# Lateral spread of a fixed dose under a straight mask edge

## Result

A dopant sheet with $Q$ atoms per unit area lies on the open half of a flat semiconductor surface. The other half is covered by a mask with a straight edge. During the drive-in no dopant crosses the surface, either in the opening or under the mask. With a diffusivity $D$ that depends on neither position nor concentration, the dopant concentration after a time $t$ is

$$C(x,y,t)=\frac{Q}{2\sqrt{\pi Dt}}\;\exp\!\left(-\frac{y^2}{4Dt}\right)\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).\tag{1}$$

**Conventions.** The edge is the line $x=0$, $y=0$. The coordinate $x$ runs along the surface, positive under the mask and negative in the opening. The depth is $y\ge 0$. Nothing varies along the edge. The complementary error function is

$$\operatorname{erfc}(s)=\frac{2}{\sqrt\pi}\int_s^\infty e^{-v^2}\,dv,$$

so that $\operatorname{erfc}(-\infty)=2$, $\operatorname{erfc}(0)=1$ and $\operatorname{erfc}(\infty)=0$. Two abbreviations are used below:

$$\ell=2\sqrt{Dt},\qquad C_0=\frac{Q}{\sqrt{\pi Dt}}.$$

Far inside the opening, $x\to-\infty$, equation (1) becomes $C_0e^{-y^2/\ell^2}$. Thus $C_0$ is the surface concentration there. At the edge, $x=0$, the concentration at each depth is half of this value.

## Junction contour

Let the dopant be an acceptor and let the semiconductor have a uniform donor concentration $C_B$. The metallurgical junction is the curve $C=C_B$. With $R=C_0/C_B$, equation (1) gives its depth

$$y_j(x)=\ell\sqrt{\ln\!\left[\frac{R}{2}\operatorname{erfc}\!\left(\frac{x}{\ell}\right)\right]},\tag{2}$$

wherever the logarithm is non-negative. A junction requires $R>1$. Three points fix the shape of the curve:

- far inside the opening, the depth is $y_\infty=\ell\sqrt{\ln R}$;
- below the edge, for $R\ge2$, the depth is $y_0=\ell\sqrt{\ln(R/2)}$;
- at the surface, the junction lies at $x_s$, where $\operatorname{erfc}(x_s/\ell)=2/R$.

For $R>2$ the junction reaches under the mask, and its reach $x_s$ is smaller than $y_0$. To prove this, put $v=s+q$ in the definition of $\operatorname{erfc}$ with $s>0$:

$$\operatorname{erfc}(s)=\frac{2e^{-s^2}}{\sqrt\pi}\int_0^\infty e^{-q^2-2sq}\,dq<e^{-s^2}.$$

With $s=x_s/\ell$ this says $2/R<e^{-s^2}$, hence $s^2<\ln(R/2)$ and $x_s<y_0<y_\infty$.

The contour meets the surface at a right angle: equation (1) has $\partial C/\partial y=0$ and $\partial C/\partial x\neq0$ at $y=0$, so the normal to the contour points along $x$ there.

### Reach as a function of time

The surface condition $\operatorname{erfc}(s)=2C_B\sqrt{\pi Dt}/Q$ can be solved for $\sqrt{Dt}$. Inserting the result in $x_s=2s\sqrt{Dt}$ gives

$$x_s=\frac{Q}{\sqrt\pi\,C_B}\,s\operatorname{erfc}(s).\tag{3}$$

As $t$ grows from zero, $s$ falls from infinity. The reach is largest where the derivative of $s\operatorname{erfc}(s)$ vanishes:

$$h(s)=\operatorname{erfc}(s)-\frac{2s}{\sqrt\pi}e^{-s^2}=0.$$

Since $h'(s)=4(s^2-1)e^{-s^2}/\sqrt\pi$, the function $h$ falls from 1 at $s=0$ to its minimum at $s=1$ and then rises towards zero. It therefore has one positive root, $s_m=$ 0.532, and this root is the maximum of the reach. The corresponding time is

$$t_m=\frac{1}{D}\left[\frac{Q\operatorname{erfc}(s_m)}{2\sqrt\pi\,C_B}\right]^2.$$

After $t_m$ the surface junction moves back. It returns to the mask edge when $C_0=2C_B$, that is, at $t=Q^2/(4\pi DC_B^2)$.

## Worked case: boron drive-in in n-type silicon

The case is a model of a boron drive-in in n-type silicon beside a thick oxide edge. The oxide is represented by the no-flux condition. The diffusivity is assumed to be 10⁻¹³ cm²/s, so the lengths below are results of the model.

The given data are a dose of 10¹⁴ cm⁻², a donor concentration of 10¹⁶ cm⁻³ and a drive-in time of 7200 s. They give

- $\ell=$ 537 nm;
- $C_0=$ 2.10 × 10¹⁸ cm⁻³;
- $R=$ 210.

Equation (2) then yields the contour:

| $x/\ell$ | $x$ (nm) | $y_j$ (nm) |
|---:|---:|---:|
| $-\infty$ | $-\infty$ | 1241 |
| $-1$ | -537 | 1232 |
| $0$ | 0 | 1158 |
| $1/2$ | 268 | 1063 |
| $1$ | 537 | 899 |
| $3/2$ | 805 | 605 |
| 1.83 | 984 | 0 |

The ratio of lateral reach to junction depth in the opening is $x_s/y_\infty=$ 0.793. For the same dose, donor concentration and diffusivity, the time of greatest reach is $t_m=$ 1.63 × 10⁷ s. The chosen drive-in is shorter, so the surface junction is still advancing under the mask when it ends.

Does the junction keep advancing under the mask for as long as it deepens in the opening? The plot shows $x_s$ and $y_\infty$ against the drive-in time, with the dose fixed at 10¹⁴ cm⁻², the donor concentration at 10¹⁶ cm⁻³ and the diffusivity at 10⁻¹³ cm²/s. After $t_m$ the reach shrinks back towards the mask edge, while the depth in the opening continues to grow over the range shown.

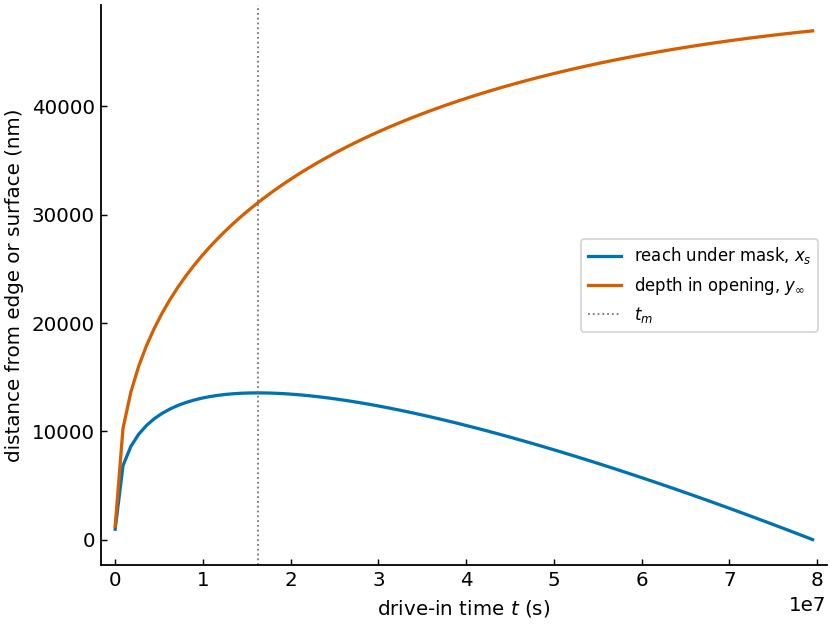

## The problem to be solved

Both derivations start from Fick's second law in the solid,

$$\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}\right),\qquad y>0,\tag{4}$$

with the reflecting surface

$$\frac{\partial C}{\partial y}=0\quad\text{at }y=0\text{ for all }x\text{ and }t>0.\tag{5}$$

At $t=0$ the dose is a sheet over $x<0$ at a depth $y'$, and $y'$ then tends to zero from inside the solid. The whole dose thus belongs to the region $y\ge0$.

## First derivation: line sources and images

**Step 1: a line source in an unbounded solid.** One atom per unit length, released on the line $x=y=0$, spreads as

$$G(x,y,t)=\frac{1}{4\pi Dt}\exp\!\left(-\frac{x^2+y^2}{4Dt}\right).$$

To confirm this, differentiate:

$$\frac{\partial G}{\partial t}=\left(\frac{x^2+y^2}{4Dt^2}-\frac1t\right)G,$$

$$\frac{\partial^2G}{\partial x^2}=\left(\frac{x^2}{4D^2t^2}-\frac{1}{2Dt}\right)G,$$

and likewise for $y$. The sum of the two second derivatives, multiplied by $D$, equals $\partial G/\partial t$. In polar coordinates the amount outside a radius $a$ is

$$\int_a^\infty G\,2\pi r\,dr=e^{-a^2/4Dt}.$$

For $a=0$ this is 1, so the amount is conserved. For each $a>0$ it tends to zero as $t\to0$, so the atoms start on the line.

**Step 2: the reflecting surface.** Place the source at $(x',y')$ with $y'>0$ and add an equal source at $(x',-y')$:

$$K=\frac{e^{-(x-x')^2/4Dt}}{4\pi Dt}\left[e^{-(y-y')^2/4Dt}+e^{-(y+y')^2/4Dt}\right].$$

This sum is even in $y$, so its normal derivative vanishes at $y=0$ and condition (5) holds. The image lies outside the solid and adds nothing to the initial distribution inside it. As $y'\to0$ the two terms become equal:

$$K\to\frac{1}{2\pi Dt}\exp\!\left(-\frac{(x-x')^2+y^2}{4Dt}\right).$$

**Step 3: the sum over the opening.** A strip of width $dx'$ carries $Q\,dx'$ atoms per unit length of edge. Because equations (4) and (5) are linear, the strips add:

$$C=\frac{Q}{2\pi Dt}\,e^{-y^2/4Dt}\int_{-\infty}^{0}e^{-(x-x')^2/4Dt}\,dx'.$$

Substitute $v=(x-x')/\ell$, so that $dx'=-\ell\,dv$. The limits $x'=-\infty$ and $x'=0$ become $v=\infty$ and $v=x/\ell$:

$$\int_{-\infty}^{0}e^{-(x-x')^2/4Dt}\,dx'=\ell\int_{x/\ell}^{\infty}e^{-v^2}\,dv=\sqrt{\pi Dt}\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

The prefactor becomes $Q\sqrt{\pi Dt}/(2\pi Dt)=Q/(2\sqrt{\pi Dt})$, which is equation (1).

## Second derivation: cosine transform and similarity

This route uses neither a point or line source nor an image.

**Step 1: transform the depth.** Define

$$\hat C(x,k,t)=\int_0^\infty C(x,y,t)\cos(ky)\,dy.$$

Two integrations by parts give

$$\int_0^\infty\frac{\partial^2C}{\partial y^2}\cos(ky)\,dy=\left[\frac{\partial C}{\partial y}\cos(ky)+kC\sin(ky)\right]_0^\infty-k^2\hat C=-k^2\hat C.$$

The bracket vanishes at $y=0$ by condition (5) and because $\sin0=0$. It vanishes at infinite depth because $C$ and its derivative do. Equation (4) becomes

$$\frac{\partial\hat C}{\partial t}=D\frac{\partial^2\hat C}{\partial x^2}-Dk^2\hat C.$$

The initial sheet has the transform $Q\cos(ky')\to Q$ for $x<0$ and zero for $x>0$.

**Step 2: remove the decay.** Write $\hat C=Q\,e^{-Dk^2t}g(x,t)$. The terms in $k^2$ cancel, leaving

$$\frac{\partial g}{\partial t}=D\frac{\partial^2g}{\partial x^2},\qquad g(x,0)=\begin{cases}1,&x<0\\0,&x>0.\end{cases}$$

Neither the equation nor the initial step contains $k$.

**Step 3: use the scaling of the step.** If $g(x,t)$ is a solution, so is $g(\lambda x,\lambda^2t)$ for each $\lambda>0$, with the same initial step. Bounded solutions of this initial-value problem are unique, so the two functions agree. Choosing $\lambda=\sqrt{t_0/t}$ with a fixed time $t_0$ shows that $g$ depends on $x/\sqrt t$ alone. Put $g=f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. Then

$$\frac{\partial g}{\partial t}=-\frac{\eta}{2t}f',\qquad D\frac{\partial^2g}{\partial x^2}=\frac{1}{4t}f'',$$

and therefore $f''=-2\eta f'$. One integration gives $f'=Ae^{-\eta^2}$. The initial step requires $f(-\infty)=1$ and $f(\infty)=0$, so $A\sqrt\pi=-1$ and

$$f(\eta)=\frac{1}{\sqrt\pi}\int_\eta^\infty e^{-v^2}\,dv=\frac12\operatorname{erfc}(\eta).$$

**Step 4: return to the depth.** The inverse cosine transform is

$$C=\frac2\pi\int_0^\infty\hat C\cos(ky)\,dk=\frac{Q}{\pi}\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)J(y),$$

$$J(y)=\int_0^\infty e^{-Dk^2t}\cos(ky)\,dk.$$

Differentiation under the integral, followed by integration by parts, gives

$$\frac{dJ}{dy}=-\int_0^\infty k\,e^{-Dk^2t}\sin(ky)\,dk=-\frac{y}{2Dt}J.$$

With the Gaussian integral $J(0)=\tfrac12\sqrt{\pi/(Dt)}$ the solution is

$$J(y)=\frac12\sqrt{\frac{\pi}{Dt}}\;e^{-y^2/4Dt}.$$

Inserting $J$ produces the prefactor $Q/(2\sqrt{\pi Dt})$ and again equation (1).

## Dose balance

Integrating equation (1) over depth gives the number of atoms per unit surface area,

$$N(x)=\frac Q2\operatorname{erfc}\!\left(\frac x\ell\right).$$

Since $\operatorname{erfc}(-s)=2-\operatorname{erfc}(s)$, it follows that $Q-N(-x)=N(x)$. The loss at each distance inside the opening equals the gain at the same distance under the mask. The total gain per unit length of edge follows by integration by parts:

$$\int_0^\infty N(x)\,dx=\frac{Q\ell}{2\sqrt\pi}=Q\sqrt{\frac{Dt}{\pi}}.$$

In the worked case this is 1.51 × 10⁹ atoms per centimetre of edge.

## What each route assumes

**Both routes** assume:

- a flat, fixed surface that reflects the dopant in the opening and under the mask;
- a straight edge, with an opening, a mask and a solid of unlimited extent;
- a uniform initial sheet of zero thickness;
- a diffusivity independent of position, direction and concentration.

A diffusivity that varies with time alone is covered by the replacement $Dt\to\int_0^tD(t')\,dt'$. Taking this integral as the new time variable turns equation (4) into the same equation with unit diffusivity.

**The source route** assumes that solutions may be superposed and that the reflecting plane permits an image. It identifies the constructed sum with the concentration through the uniqueness of non-negative solutions with given initial data (Widder's theorem, applied after even continuation across $y=0$). It does not need the dose to be a step: for a dose $q(x')$, the factor $Q$ in Step 3 moves under the integral as $q(x')$.

**The transform route** assumes that $C$ and $\partial C/\partial y$ vanish at infinite depth and that the number of atoms per unit surface area stays bounded. The second premise bounds $g$ over each finite time interval and so permits the uniqueness argument. Its similarity step also needs an initial distribution without a length of its own along $x$. The step at a single mask edge meets this condition; an opening of finite width does not.